# The Wigner–Seitz sphere estimate of the three-dimensional electron crystal

In a Wigner crystal each electron is localised near a lattice site in a uniform neutralising background. Replacing the cell around each site by a neutral sphere reduces the crystal to a one-particle problem. This page derives the energy of that model, compares it with the energy of a Fermi sea of plane waves, and applies it to a crystal of Be⁺ ions in a Penning trap.

## 1. Conventions and premises

Take $N$ nonrelativistic point particles of mass $m$ and charge $-q$ at number density $n$, in a rigid uniform background of charge density $+qn$. The temperature is zero, and $N$ is taken so large that surface terms drop out of the energy per particle. There is no magnetic field until Section 6. We use SI units with the abbreviation

$$e^2\equiv\frac{q^2}{4\pi\varepsilon_0}.$$

Every Coulomb energy contains a product of two charges, so the results also hold for positive particles in a negative background. The zero of energy is the state in which the particles are at rest and all charge, background included, is dispersed to infinity.

The Wigner–Seitz radius $a$ is the radius of a sphere that holds one particle on average:

$$\frac{4\pi}{3}a^3n=1. \tag{1}$$

The Bohr radius, the Rydberg energy and the density parameter are built from the mass $m$ of the particle in question:

$$a_B=\frac{\hbar^2}{me^2},\qquad \mathrm{Ry}=\frac{e^2}{2a_B}=\frac{\hbar^2}{2ma_B^2},\qquad r_s=\frac{a}{a_B}. \tag{2}$$

Large $r_s$ means low density. Inserting $a=r_sa_B$ gives the Coulomb and kinetic energy scales of one cell:

$$\frac{e^2}{a}=\frac{2}{r_s}\,\mathrm{Ry},\qquad \frac{\hbar^2}{ma^2}=\frac{2}{r_s^2}\,\mathrm{Ry}. \tag{3}$$

The model rests on three premises.

- **P1, spherical cells.** Each lattice cell contains one particle and is replaced by a sphere of the same volume, centred on the lattice site. By Eq. (1) the sphere has radius $a$ and holds background charge $+q$, so it is neutral.
- **P2, independent cells.** The interaction between different cells is left out. The energy per particle $E/N$ is then the energy of one cell.
- **P3, localisation.** The probability of finding a particle outside its own sphere is small compared with one. We accordingly use the potential of the sphere's interior at all distances, and we leave out exchange between particles of different cells.

By Gauss's law a neutral, spherically symmetric charge distribution has no field outside itself, so two such distributions that do not overlap have no interaction energy. The ground state found below is spherically symmetric. P2 therefore amounts to leaving out the overlap of neighbouring cells and the correlation between displacements in different cells. Section 4 turns P3 into a condition on $r_s$.

## 2. Electrostatic energy of one cell

### Particle and background

Let $r$ be the distance of the particle from the centre. For $r\le a$ the background charge inside that radius is $qr^3/a^3$, and for $r\ge a$ it is $q$. By Gauss's law the enclosed charge acts as if it sat at the centre, so the radial force on the particle is

$$F(r)=-\frac{e^2r}{a^3}\quad(r\le a),\qquad F(r)=-\frac{e^2}{r^2}\quad(r\ge a).$$

The potential energy that vanishes at infinity is $V(r)=\int_r^\infty F(r')\,dr'$. For a particle inside the sphere we split the integral at $a$:

$$V(r)=-\int_r^a\frac{e^2r'}{a^3}\,dr'-\int_a^\infty\frac{e^2}{r'^2}\,dr'=-\frac{3e^2}{2a}+\frac{e^2r^2}{2a^3}. \tag{4}$$

### Background with itself

Assemble the background from thin shells. When the sphere has reached radius $r$ it carries charge $qr^3/a^3$, and the next shell adds charge $3qr^2\,dr/a^3$. The work needed to bring that shell from infinity is the product of the two charges divided by $4\pi\varepsilon_0r$. Summing over shells gives

$$U_{bb}=\int_0^a\frac{e^2}{r}\,\frac{r^3}{a^3}\,\frac{3r^2}{a^3}\,dr=\frac{3e^2}{5a}. \tag{5}$$

### Sum

A cell holds one particle, so it has no particle–particle term. Adding Eqs. (4) and (5), with $-\tfrac32+\tfrac35=-\tfrac{9}{10}$, gives the potential energy of the cell:

$$U(r)=-\frac{9}{10}\frac{e^2}{a}+\frac{e^2r^2}{2a^3}. \tag{6}$$

The minimum lies at the centre. By Eq. (3) its value, the static energy, is

$$U_0=-\frac{9}{10}\frac{e^2}{a}=-\frac{9}{5r_s}\,\mathrm{Ry}. \tag{7}$$

## 3. Oscillation and zero-point energy

### Frequency

The second term of Eq. (6) has the form $\tfrac12m\omega_0^2r^2$ with $\omega_0^2=e^2/(ma^3)$. The plasma frequency is defined by $\omega_p^2=nq^2/(\varepsilon_0m)=4\pi ne^2/m$. Equation (1) gives $4\pi n=3/a^3$, so $\omega_p^2=3e^2/(ma^3)$ and

$$\omega_0=\frac{\omega_p}{\sqrt3}. \tag{8}$$

The factor $\sqrt3$ also follows from Poisson's equation. Inside the background that equation reads $\nabla^2U=4\pi ne^2=m\omega_p^2$, which fixes the sum of the curvatures of $U$ along three perpendicular axes. Spherical symmetry makes the three curvatures equal, so each is $m\omega_p^2/3$.

### Ground state

By P3 the Hamiltonian of the cell is that of an isotropic harmonic oscillator:

$$H=U_0+\frac{p^2}{2m}+\frac12m\omega_0^2r^2. \tag{9}$$

Consider the normalised Gaussian

$$\psi(r)=(\pi\ell^2)^{-3/4}\exp\!\left(-\frac{r^2}{2\ell^2}\right),\qquad \ell^2=\frac{\hbar}{m\omega_0}. \tag{10}$$

Differentiating twice gives $\nabla^2\psi=(r^2/\ell^4-3/\ell^2)\psi$. The kinetic operator therefore produces $\left(\tfrac32\hbar\omega_0-\tfrac12m\omega_0^2r^2\right)\psi$, whose second term cancels the oscillator potential. Hence $H\psi=\left(U_0+\tfrac32\hbar\omega_0\right)\psi$. Since $\psi$ has no node, it is the ground state.

The quantum $\hbar\omega_0$ is the geometric mean of the two scales in Eq. (3):

$$\hbar\omega_0=\sqrt{\frac{e^2}{a}\,\frac{\hbar^2}{ma^2}}=\frac{2}{r_s^{3/2}}\,\mathrm{Ry}. \tag{11}$$

Adding $\tfrac32\hbar\omega_0$ to Eq. (7) gives the sphere estimate:

$$\boxed{\frac{E}{N}=\left(-\frac{9}{5r_s}+\frac{3}{r_s^{3/2}}\right)\mathrm{Ry}} \tag{12}$$

The first term, with coefficient $9/5$ = 1.8, is the electrostatic energy of particles at rest on their sites. The second is the zero-point energy. The ratio of the second term to the magnitude of the first is $5/(3\sqrt{r_s})$, which tends to zero at low density.

## 4. The condition for localisation

Each Cartesian component of the displacement has variance $\ell^2/2$ in the state (10), so $\langle r^2\rangle=\tfrac32\ell^2$. Equations (3) and (11) give

$$\frac{\ell^2}{a^2}=\frac{\hbar^2/(ma^2)}{\hbar\omega_0}=\frac{1}{\sqrt{r_s}},\qquad \frac{\langle r^2\rangle}{a^2}=\frac{3}{2\sqrt{r_s}}. \tag{13}$$

As the density falls, the width $\ell=a_Br_s^{3/4}$ grows more slowly than the radius $a=a_Br_s$, and the particle occupies a shrinking fraction of its cell.

The probability of finding the particle outside the sphere is the integral of $4\pi r^2\psi^2$ over $r>a$. Substitute $t=r/\ell$, write $s=a/\ell=r_s^{1/4}$, and integrate once by parts:

$$P_{\rm out}=\frac{4}{\sqrt\pi}\int_s^\infty t^2\exp(-t^2)\,dt=\operatorname{erfc}(s)+\frac{2s}{\sqrt\pi}\exp(-s^2). \tag{14}$$

The integrand is positive, so $P_{\rm out}$ decreases as $r_s$ increases. At $r_s$ = 100 it equals 1.70 × 10⁻⁴. Because $s^2=\sqrt{r_s}$, premise P3 is met when $\sqrt{r_s}\gg1$. This condition, together with P1 and P2, is the range of validity of Eq. (12).

## 5. Comparison with the Fermi sea

The delocalised state we compare with is the Slater determinant of plane waves in which both spin states of the electron are filled up to the wave number $k_F$. Its energy is the expectation value of the kinetic and Coulomb energies in that state.

### Kinetic energy

Counting states gives $n=k_F^3/(3\pi^2)$, and Eq. (1) then gives $k_Fa=(9\pi/4)^{1/3}$. The mean of $k^2$ over the Fermi sphere is $\int_0^{k_F}k^4dk\big/\int_0^{k_F}k^2dk=\tfrac35k_F^2$. With Eq. (3), the kinetic energy per electron is

$$K_F=\frac35\frac{\hbar^2k_F^2}{2m}=\frac{C_K}{r_s^2}\,\mathrm{Ry},\qquad C_K=\frac35\left(\frac{9\pi}{4}\right)^{2/3}, \tag{15}$$

where $C_K$ = 2.21.

### Coulomb energy

The mean electron density is uniform and cancels the background. What remains of the Coulomb energy comes from the departure of the pair distribution $g(r)$ from one, where $r$ is now the separation of two electrons. For each spin the one-particle density matrix is

$$\gamma(r)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\exp(i\mathbf k\cdot\mathbf r)=\frac{3n}{2}\,\frac{j_1(\xi)}{\xi},\qquad \xi=k_Fr,$$

with the spherical Bessel functions $j_0=\sin\xi/\xi$ and $j_1=(\sin\xi-\xi\cos\xi)/\xi^2$. In a Slater determinant the pair density is the product of the densities minus one exchange term for each spin, $n^2g=n^2-2\gamma^2$. Thus $g-1=-\tfrac92(j_1/\xi)^2$.

The Coulomb energy per electron, with a factor $\tfrac12$ to count each pair once, is

$$U_x=\frac n2\int\frac{e^2}{r}\,(g-1)\,d^3r=-\frac{9\pi ne^2}{k_F^2}\int_0^\infty\frac{j_1^2(\xi)}{\xi}\,d\xi.$$

The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/\xi$ imply $(j_0^2+j_1^2)'=-4j_1^2/\xi$. The sum $j_0^2+j_1^2$ falls from one at the origin to zero at infinity, so the integral equals $\tfrac14$. Inserting $n=k_F^3/(3\pi^2)$ gives the exchange energy

$$U_x=-\frac{3e^2k_F}{4\pi}=-\frac{C_x}{r_s}\,\mathrm{Ry},\qquad C_x=\frac{3}{2\pi}\left(\frac{9\pi}{4}\right)^{1/3}, \tag{16}$$

where $C_x$ = 0.916.

### Cost and gain of localisation

In the state (10) the mean oscillator potential is $\tfrac12m\omega_0^2\langle r^2\rangle=\tfrac34\hbar\omega_0$. The other half of the zero-point energy is kinetic and equals $\tfrac32r_s^{-3/2}\,\mathrm{Ry}$. This exceeds $K_F$ once $r_s$ is larger than $(2C_K/3)^2$ = 2.17. At low density, localisation therefore costs kinetic energy.

The gain is in the Coulomb term, whose coefficient is larger in magnitude for the crystal by $D=\tfrac95-C_x$ = 0.884. Subtracting Eqs. (15) and (16) from Eq. (12) gives

$$\Delta=\frac EN-(K_F+U_x)=\left(-\frac{D}{r_s}+\frac{3}{r_s^{3/2}}-\frac{C_K}{r_s^2}\right)\mathrm{Ry}. \tag{17}$$

Both the zero-point energy and the Fermi kinetic energy fall faster than $1/r_s$. The Coulomb gain thus decides the sign at large $r_s$, and the localised state has the lower energy.

To find where this sign sets in, multiply Eq. (17) by $r_s^2/\mathrm{Ry}$. The result, $-Dr_s+3\sqrt{r_s}-C_K$, is a quadratic in $\sqrt{r_s}$ with negative leading coefficient. It is negative beyond its larger root, so $\Delta<0$ for all $r_s>r_s^*$, where

$$r_s^*=\left(\frac{3+\sqrt{9-4DC_K}}{2D}\right)^2. \tag{18}$$

This gives $r_s^*$ = 5.36. At that value Eq. (14) yields $P_{\rm out}$ = 0.20, so the crossing lies outside the range $\sqrt{r_s}\gg1$. Moreover, the determinant is a single trial state, and by the variational principle its energy is an upper bound on the ground-state energy. For these two reasons $r_s^*$ does not locate a phase transition. The comparison establishes that, throughout its range of validity, the sphere estimate lies below the energy of the plane-wave Fermi sea.

The difference $\Delta$ of Eq. (17) is the gap between the two curves in the figure, which shows the sphere estimate (12) and the Fermi-sea energy $K_F+U_x$ against $r_s$ on a logarithmic axis. The curves cross at $r_s^*$ = 5.36, where the sphere estimate is outside its range of validity. Towards larger $r_s$, where P3 is met, both energies rise towards zero and the sphere estimate remains the lower one.

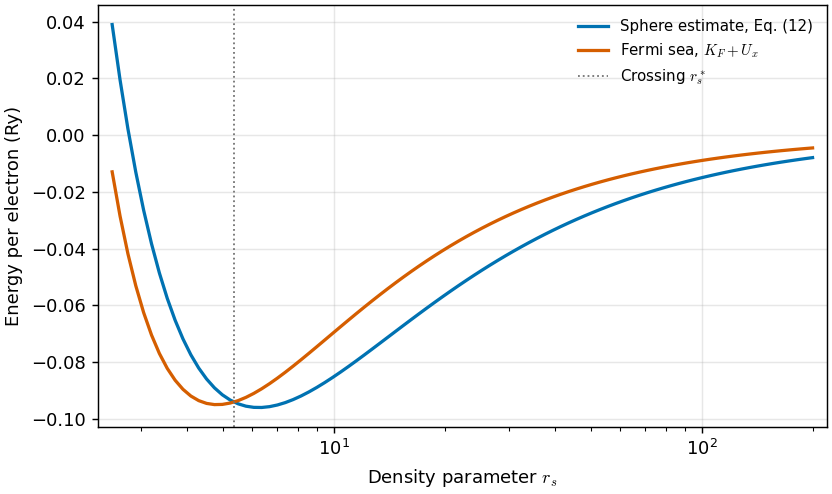

## 6. Illustration: Be⁺ ions in a Penning trap

### The trap as a background

Treat each ion as a point particle of charge $+q$ and mass $m$. An ideal Penning trap has a uniform magnetic field $B$ along the $Z$ axis and a quadrupole electric potential with axial frequency $\omega_z$. In cylindrical coordinates $(R,\phi,Z)$, with cyclotron frequency $\Omega_c=qB/m$, the Lagrangian of one ion is

$$\mathcal L=\frac m2\left(\dot R^2+R^2\dot\phi^2+\dot Z^2\right)+\frac m2\Omega_cR^2\dot\phi-\frac m2\omega_z^2\left(Z^2-\frac{R^2}{2}\right).$$

We take the crystal to rotate rigidly at angular frequency $\omega_r$ in the sense of the cyclotron motion, and we pass to its rest frame by setting $\phi=\theta-\omega_rt$. Distances between ions, and hence their Coulomb energies, are unchanged. Substituting $\dot\phi=\dot\theta-\omega_r$ and collecting powers of $\dot\theta$ gives

$$\mathcal L=\frac m2\left(\dot R^2+R^2\dot\theta^2+\dot Z^2\right)+\frac m2\Omega R^2\dot\theta-W,\qquad \Omega=\Omega_c-2\omega_r, \tag{19}$$

$$W=\frac m2\omega_z^2Z^2+\frac m2\left[\omega_r(\Omega_c-\omega_r)-\frac{\omega_z^2}{2}\right]R^2.$$

Let $W_c$ be the potential energy of an ion in the field of the cloud's charge, smoothed to the uniform density $n$. For the smoothed cloud to be at rest in this frame, the force inside it must vanish, so $W=-W_c+\text{const}$. The potential $-W_c$ is that of a background with the opposite charge. The trap thus supplies the neutralising background of Section 1, with energies counted from that of the smoothed cloud.

Poisson's equation gives $\nabla^2W_c=-m\omega_p^2$, while direct differentiation gives $\nabla^2W=2m\omega_r(\Omega_c-\omega_r)$. Force balance then requires

$$\omega_p^2=2\omega_r(\Omega_c-\omega_r),\qquad\text{so that}\qquad \Omega^2=\Omega_c^2-2\omega_p^2. \tag{20}$$

A real rotation frequency exists when $\Omega_c^2\ge2\omega_p^2$. We choose the slower rotation, $\omega_r=(\Omega_c-\Omega)/2$ with $\Omega\ge0$. The bracket in $W$ equals $(\omega_p^2-\omega_z^2)/2$, so we also require $0<\omega_z<\omega_p$, which makes $W$ confining in all directions.

### The remaining magnetic field

The term in $\Omega$ in Eq. (19) is that of a uniform magnetic field with cyclotron frequency $\Omega$. It exerts no force on an ion at rest, so the static energy (7) is unchanged. Let $(x,y,z)$ be the displacement from the cell centre, and use a gauge transformation to move the origin of the vector potential there. The kinetic momentum is then $\mathbf p-\tfrac12m\Omega(-y,x,0)$. Expanding its square turns Eq. (9) into

$$H=U_0+\frac{p^2}{2m}+\frac m2\omega_0^2z^2+\frac m2\tilde\omega^2(x^2+y^2)-\frac\Omega2L_z,\qquad \tilde\omega^2=\omega_0^2+\frac{\Omega^2}{4},$$

where $L_z=xp_y-yp_x$.

The transverse oscillator has states of energy $\hbar\tilde\omega(n_++n_-+1)$ and angular momentum $L_z=\hbar(n_--n_+)$, with $n_\pm=0,1,2,\dots$ The term in $L_z$ therefore splits its frequency into $\omega_\pm=\tilde\omega\pm\Omega/2$. Both are positive, so the ground state has $n_+=n_-=0$. It is a Gaussian with frequency $\omega_0$ along $z$ and $\tilde\omega$ along $x$ and $y$, and its zero-point energy and mean square displacement are

$$E_{\rm zp}=\frac12\hbar\omega_0+\hbar\tilde\omega,\qquad \langle r^2\rangle=\frac{\hbar}{2m\omega_0}+\frac{\hbar}{m\tilde\omega}. \tag{21}$$

At $\Omega=0$ these reduce to the zero-point term of Eq. (12) and to Eq. (13). Exchange is left out by P3, so the statistics of the ions do not enter.

### Numbers

Take $q$ equal to the elementary charge, $m$ = 9.012 amu and $B$ = 4.5 T. Equation (2) gives the units $a_B$ = 3.22 × 10⁻¹⁵ m and Ry = 2.24 × 10⁵ eV, and the cyclotron frequency is $\Omega_c/2\pi$ = 7.67 MHz. The condition $\Omega_c^2\ge2\omega_p^2$ holds at both densities in the table, which lists the ground-state values of the sphere model.

| Quantity | $n$ = 10⁸ cm⁻³ | $n$ = 10⁹ cm⁻³ |
|---|---|---|
| Cell radius $a$ (µm) | 13.4 | 6.20 |
| Density parameter $r_s$ | 4.15 × 10⁹ | 1.93 × 10⁹ |
| Plasma frequency $\omega_p/2\pi$ (MHz) | 0.701 | 2.22 |
| Cell frequency $\omega_0/2\pi$ (MHz) | 0.404 | 1.28 |
| Rotation frequency $\omega_r/2\pi$ (kHz) | 32.1 | 335 |
| Static energy $U_0$ (eV) | −9.70 × 10⁻⁵ | −2.09 × 10⁻⁴ |
| Zero-point term of Eq. (12) (eV) | 2.51 × 10⁻⁹ | 7.93 × 10⁻⁹ |
| $E_{\rm zp}$ in the field, Eq. (21) (eV) | 1.66 × 10⁻⁸ | 1.81 × 10⁻⁸ |
| $\sqrt{\langle r^2\rangle}/a$ in the field, Eq. (21) | 0.00307 | 0.00438 |

Since $a_B\propto1/m$, the ions have an $r_s$ that is 1.64 × 10⁴ times that of electrons at the same density. Their root-mean-square displacement is below one hundredth of the cell radius at both densities, so P3 is met. The magnetic field raises the zero-point energy by a factor of 6.6 at the lower density and 2.3 at the higher. With the field included, the ratio $E_{\rm zp}/(-U_0)$ is 1.7 × 10⁻⁴ and 8.6 × 10⁻⁵ respectively. Within the sphere model, the ground-state energy per ion at both densities therefore equals the electrostatic value $-\tfrac{9}{10}e^2/a$ to better than one part in a thousand.